Boost of a flat bias in a harmonic well of d modes

A vacancy in an aluminium wiring line sits in a potential well. A molecular dynamics run waits for it to escape, and a bias that raises the floor of the well shortens the wait. The question is by what factor, when 100 atoms around the vacancy move. Cover the text below each "Predict" and answer before reading on.

1. Premises and conventions

The atoms obey classical statistics at temperature T, and β = 1/(k_B T). The moving atoms are surrounded by atoms held fixed, so there are no free translations or rotations, and d = 3 × 100 = 300 modes. The potential energy V is counted from the minimum of the well. In normal coordinates q_i, with all stiffnesses k_i positive,

V = ½ Σ k_i q_i².

The partition integrals of the well are taken with this harmonic form over all values of the q_i.

The flat bias replaces V by

V_b = max(V, E), with E > 0.

The added energy is ΔV = V_b − V. It equals E − V where V < E, and zero elsewhere.

The escape rate follows transition state theory: k = J/Z. Here J is the flux integral over the dividing surface, weighted with exp(−βV), and Z is the configuration integral of the well. Let V ≥ E hold everywhere on the dividing surface. Then ΔV = 0 there, J is the same with and without the bias, and the rate rises by the boost

B = k_b/k = Z/Z_b.

The same number is an average over the biased run, B = ⟨exp(βΔV)⟩_b, because the factor exp(βΔV) turns the weight exp(−βV_b) back into exp(−βV).

The model's numbers are T = 300 K, an assumed bias level E = 0.5 eV and an assumed lowest energy of 0.6 eV on the dividing surface. The level lies below that energy, as the premise demands. Two abbreviations are used throughout:

a = d/2 = 150
ε = βE = 19.3

2. From d coordinates to one

Predict: how does the volume of configuration space between V and V + dV depend on V?

Set y_i = q_i √(βk_i/2). Then βV = Σ y_i² = r², where r is the radius in the space of the y_i. A shell in d dimensions has a volume proportional to r^(d−1) dr. With u = βV = r², we have r = u^(1/2) and dr = ½ u^(−1/2) du, so the shell volume is

C u^(a−1) du.

The constant C contains all the stiffnesses. It is common to Z and Z_b and cancels in B. No elastic constant of aluminium is therefore needed; the atoms enter through the number of modes.

3. A WRONG ATTEMPT

The argument in this section contains an error, and its final formula is false as the boost. Look for the faulty line.

Line 1. The unbiased integral is

Z = C ∫ from 0 to ∞ of u^(a−1) e^(−u) du = C Γ(a).

Line 2. The bias makes the well flat at the level E, so the weight is e^(−ε) and the integral runs over the flat floor:

Z_b = C e^(−ε) ∫ from 0 to ε of u^(a−1) du = C e^(−ε) ε^a / a.

Line 3. Divide, and use a Γ(a) = Γ(a+1):

B_false = Γ(a+1) e^ε / ε^a.

Line 4. For the 300 modes around the vacancy this gives

B_false = 1.53 × 10⁷⁸.

A biased run of 1 ns would then stand for 1.53 × 10⁶⁹ s of unbiased time.

End of the wrong attempt.

4. The symptom

Predict: what is the largest boost that a bias of height E can give, whatever the shape of the well?

Since V ≥ 0, the added energy obeys 0 ≤ ΔV ≤ E at every point. The average of exp(βΔV) therefore lies between the extremes of that factor:

1 ≤ B ≤ e^ε.

In the present case the ceiling is e^ε = 2.51 × 10⁸. The attempt's value lies above it, so the attempt is refuted without any further integral.

Predict: what must B become when E goes to zero, and what does B_false become?

At E = 0 the bias is gone and B must be 1. But B_false grows without bound, as Γ(a+1)/ε^a. A bias that does nothing would accelerate the escape without limit.

The slope tells the same story. From line 3,

d ln B_false / dε = 1 − a/ε,

which is negative for ε < a. Raising the bias level would then lower the boost. This cannot be: at fixed temperature, a higher E raises max(V, E) or leaves it unchanged at each point, so Z_b cannot grow and Z/Z_b cannot fall. The vacancy model has ε < a, which puts it on the forbidden branch.

5. The faulty line

Predict: which of the four lines is at fault, and which part of space has gone missing?

Line 2 is at fault. The biased potential is flat where V < E, but configurations with V > E have not been removed. They keep their original energy and their original weight e^(−u). Line 2 has left out their whole contribution,

C ∫ from ε to ∞ of u^(a−1) e^(−u) du = C Γ(a, ε),

where Γ(a, ε) is the upper incomplete gamma function.

The weight e^(−u) falls with u, but the volume factor u^(a−1) rises for a > 1. The unbiased mean of u settles which part matters here. It is Γ(a+1)/Γ(a) = a, so the mean potential energy is

⟨V⟩ = a k_B T = 3.88 eV.

This is above E. The level E is high for a single mode, yet low compared with the energy shared by 300 modes.

6. The mended derivation

Keep both regions:

Z_b = C [ e^(−ε) ε^a / a + Γ(a, ε) ].

Predict: can the two terms be combined into one function?

Integrate Γ(a+1, ε) by parts, differentiating u^a and integrating e^(−u):

Γ(a+1, ε) = ∫ from ε to ∞ of u^a e^(−u) du = ε^a e^(−ε) + a Γ(a, ε).

The right-hand side is a times the bracket in Z_b. Hence Z_b = C Γ(a+1, ε)/a, and with Z = C Γ(a),

B = Γ(a+1) / Γ(a+1, ε) = 1 / Q(d/2 + 1, βE).

Here Q(s, x) = Γ(s, x)/Γ(s) is the regularised upper incomplete gamma function.

Check it on two modes, a = 1. Then Γ(2, ε) = (1 + ε) e^(−ε), so

B = e^ε / (1 + ε), while B_false = e^ε / ε.

The correct form tends to 1 as ε → 0. The missing 1 in the denominator is the contribution of the region V > E.

The slope is mended too. Differentiating −ln Γ(a+1, ε) gives

d ln B / dε = ε^a e^(−ε) / Γ(a+1, ε),

which is positive. The right-hand side is also the flat region's share of the biased population: e^(−ε) ε^a / a divided by the full bracket. Raising E helps in proportion to the time that the biased run spends on the flat floor.

7. The two limits

Predict: when does the false formula come close to the right one?

Call the ratio of the two R:

R = B_false / B = e^ε Γ(a+1, ε) / ε^a.

This is the inverse of the share just found. The substitution u = ε + s in the incomplete gamma function gives

R = ∫ from 0 to ∞ of (1 + s/ε)^a e^(−s) ds.

The first factor is at least 1, so R ≥ 1 and the false formula overestimates the boost. For ε > a, the inequality 1 + x ≤ e^x gives

1 ≤ R ≤ 1/(1 − a/ε).

As a/ε → 0, R tends to 1. Therefore

B ≈ Γ(d/2 + 1) e^(βE) / (βE)^(d/2) for βE ≫ d/2.

The wrong attempt has found the leading form of this limit and applied it outside the limit.

Now take the opposite side. Write Q(a+1, ε) = 1 − P, with

P = (1/Γ(a+1)) ∫ from 0 to ε of t^a e^(−t) dt.

Put n = a + 1. Replacing e^(−t) by 1 gives P ≤ ε^n/Γ(n+1). Next, Γ(n+1) is larger than its part from t = n upward, in which t^n ≥ n^n, so Γ(n+1) ≥ n^n e^(−n). Together,

P ≤ (e ε/n)^n,

where e is the base of natural logarithms. This bound tends to zero as ε/n → 0. Hence B → 1 for d/2 ≫ βE.

8. The size of the error around the vacancy

Predict: with 300 modes, is the correct boost nearer to the ceiling e^ε or to 1?

The excess of the boost over 1 is

B − 1 = P/(1 − P) = 9.58 × 10⁻⁸⁰.

The bias gives practically no acceleration. The false value is too large by the factor

R = 1.53 × 10⁷⁸.

The biased run spends a share 1/R = 6.53 × 10⁻⁷⁹ of its time on the flat floor. This is the share that line 2 kept; the region it dropped holds the rest of the population.

These values belong to the harmonic model with the assumed level E.

9. What each added pair of modes does

Predict: keep ε fixed and add two modes. Does B rise or fall? Does B_false do the same?

Two more modes raise a by 1. The integration by parts of section 6, with a + 1 in place of a, gives

Q(a+2, ε) = Q(a+1, ε) + ε^(a+1) e^(−ε) / Γ(a+2).

The added term is positive, so Q rises and B falls. The false formula is instead multiplied by (a+1)/ε. It falls while a + 1 < ε and rises once a + 1 > ε.

At the same temperature and level E, the two formulas give:

d = 2: B = 1.23 × 10⁷, B_false = 1.30 × 10⁷
d = 12: B = 2450, B_false = 3450
d = 30: B = 5.17, B_false = 16.6
d = 60: B = 1.01, B_false = 169
d = 300: B = 1, B_false = 1.53 × 10⁷⁸

The correct values fall towards 1. The false values fall first and then rise again.

How does the false formula part from the correct one as modes are added? The plot shows B and B_false against d at T = 300 K and E = 0.5 eV, together with the ceiling e^ε of section 4. The curves start close together, but B levels off at 1, while B_false turns upward and eventually crosses the ceiling.

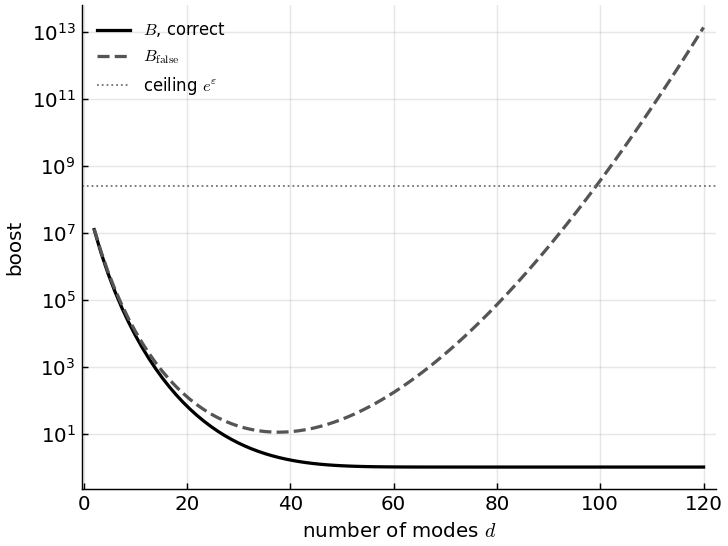

10. Can a higher level rescue the global bias?

Predict: to double the escape rate with 300 modes, must E lie below or above the assumed lowest energy of the dividing surface?

A boost of 2 needs Q(a+1, ε₂) = 1/2. The root is ε₂ = 151, which means

E₂ = ε₂ k_B T = 3.90 eV.

This exceeds the assumed 0.6 eV. At such a level the bias would no longer vanish on the whole dividing surface, and the identity k_b/k = Z/Z_b would lose its premise. Since B rises with E, every level permitted by that premise gives less than a doubling in this model.

11. The reason for a local bias

Predict: what happens to the other modes if the bias looks at the energy of m chosen modes alone?

Let W be the harmonic energy of m chosen modes, and let V = W + V_rest. Replace W by max(W, E) and leave V_rest untouched. Both configuration integrals then contain the same factor from the remaining d − m modes. It cancels, and the derivation of section 6 applies with m in place of d:

B_local = 1 / Q(m/2 + 1, βE).

The condition on the dividing surface becomes W ≥ E. It is stricter than V ≥ E, because W ≤ V.

If the model meets this condition with m = 12 and the same level E, the boost is 2450. Even here, dropping the region W > E would overstate the boost by a factor of 1.41. At the same βE, and provided W ≥ E on the whole dividing surface, the bias on 12 modes gives a far larger boost than the global bias on 300 modes.